# HCl etching of silicon: rate constants and reaction orders from three runs

**Problem.** Si is etched at 1000 °C by dilute HCl in H$_2$/N$_2$ at a total pressure of 1 atm; N$_2$ supplies the balance. The data are made for this exercise and rounded. Each rate $r$ has an independent relative standard error of 2 %; the pressures are taken as exact.

| Run | $P_{\rm HCl}$ / atm | $P_{\rm H_2}$ / atm | $r$ / (nm/s) |
|---|---|---|---|
| 1 | 0.020 | 0.81 | 1.90 |
| 2 | 0.004 | 0.81 | 0.202 |
| 3 | 0.001 | 0.04 | 0.620 |

Find the saturation rate $r_m$, the adsorption constants $K_H$ and $K_1$, and the local reaction orders.

**Model.** Premises: equivalent sites (\*), random mixing, inert N$_2$, no SiCl$_2$ readsorption, and surface pressures equal to those listed.

- H$_2$ + 2\* ⇌ 2H\*, equilibrated, constant $K_H$
- HCl + 2\* ⇌ H\* + Cl\*, equilibrated, constant $K_1$
- Si + 2Cl\* → SiCl$_2$ + 2\*, slow, $r=r_m\theta_{\rm Cl}^2$

Write $c=P_{\rm HCl}$, $h=P_{\rm H_2}$. The equilibria give

$$\frac{\theta_H}{\theta_*}=\sqrt{K_Hh},\qquad \frac{\theta_{\rm Cl}}{\theta_*}=\frac{K_1c}{\sqrt{K_Hh}}.$$

With $\theta_*+\theta_H+\theta_{\rm Cl}=1$,

$$r=r_m\left[\frac{K_1c/\sqrt{K_Hh}}{1+\sqrt{K_Hh}+K_1c/\sqrt{K_Hh}}\right]^2.$$

**Orders.** Logarithmic differentiation gives

$$m=\frac{\partial\ln r}{\partial\ln c}=2(1-\theta_{\rm Cl}),\qquad n=\frac{\partial\ln r}{\partial\ln h}=-(1+\theta_H-\theta_{\rm Cl}).$$

| Limit | Rate law |
|---|---|
| bare, $\theta_*\to1$ | $r\propto c^2/h$ |
| H-covered, $\theta_H\to1$ | $r\propto c^2/h^2$ |
| Cl-saturated, $\theta_{\rm Cl}\to1$ | $r\to r_m$ |

**Inversion.** Let $y=r^{-1/2}$. Then

$$y=A+\frac{B\sqrt h+Ch}{c},\quad A=\frac1{\sqrt{r_m}},\quad B=\frac{A\sqrt{K_H}}{K_1},\quad C=\frac{AK_H}{K_1}.$$

Runs 1 and 2 share $h$, so

$$A=\frac{c_1y_1-c_2y_2}{c_1-c_2}.$$

Next form $u_i=c_i(y_i-A)/\sqrt{h_i}=B+C\sqrt{h_i}$ for runs 1 and 3:

$$C=\frac{u_1-u_3}{\sqrt{h_1}-\sqrt{h_3}},\qquad B=u_1-C\sqrt{h_1}.$$

Finally

$$r_m=A^{-2},\qquad K_H=(C/B)^2,\qquad K_1=AC/B^2.$$

**Errors.** Let $\varepsilon_i=\delta r_i/r_i$; to first order $\delta y_i=-\tfrac12y_i\varepsilon_i$. Let $X$ have rows $(1,\sqrt{h_i}/c_i,h_i/c_i)$ and let $p=(A,B,C)^T=X^{-1}y$. Then

$$\delta\ln p_j=\sum_iW_{ji}\varepsilon_i,\qquad W_{ji}=-\frac{(X^{-1})_{ji}\,y_i}{2p_j}.$$

The parameters follow from

$$\delta\ln r_m=-2\,\delta\ln A,\qquad \delta\ln K_H=2(\delta\ln C-\delta\ln B),$$
$$\delta\ln K_1=\delta\ln A+\delta\ln C-2\,\delta\ln B.$$

Collect the coefficients of $\varepsilon_i$ as $S_i$. Independent errors of common size $\sigma$ give a relative standard error $\sigma\sqrt{\sum_iS_i^2}$.

**Answer.**

| Parameter | Value | $S_1$ | $S_2$ | $S_3$ | Relative error / % |
|---|---|---|---|---|---|
| $r_m$ / (nm/s) | 8.14 | 2.59 | -1.59 | 0 | 6.1 |
| $K_H$ / atm$^{-1}$ | 2.28 | -1.46 | -2.55 | 4.01 | 10 |
| $K_1$ / atm$^{-1}$ | 150 | -2.69 | -0.48 | 3.16 | 8.4 |

Run 3 contributes most to the errors of $K_H$ and $K_1$. Since $\sum_iW_{ji}=-\tfrac12$, a common relative error in all three rates shifts $r_m$ by that same fraction and leaves $K_H$ and $K_1$ unchanged.

Both curves flatten towards $r_m$ as $P_{\rm HCl}$ rises. They give the rate law with the fitted parameters at 1000 °C, the upper one for $P_{\rm H_2}$ = 0.04 atm and the lower one for 0.81 atm. The three runs lie on the curves by construction, since three rates fix three parameters.

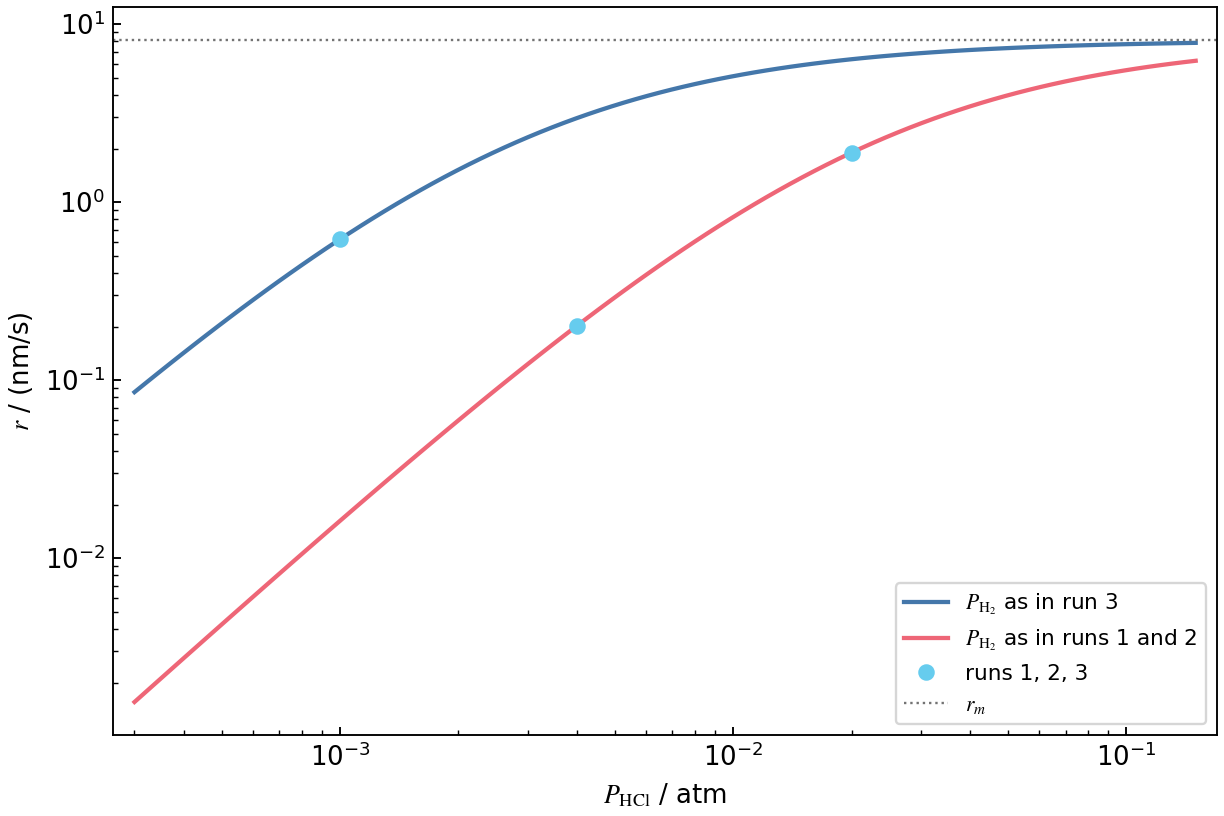

The coverages follow from $\theta_{\rm Cl}=A/y$ and $\theta_H=(1-\theta_{\rm Cl})\sqrt{K_Hh}/(1+\sqrt{K_Hh})$:

| Run | $\theta_{\rm Cl}$ | $\theta_H$ | $m$ | $n$ |
|---|---|---|---|---|
| 1 | 0.48 | 0.30 | 1.03 | -0.81 |
| 2 | 0.16 | 0.49 | 1.68 | -1.33 |
| 3 | 0.28 | 0.17 | 1.45 | -0.89 |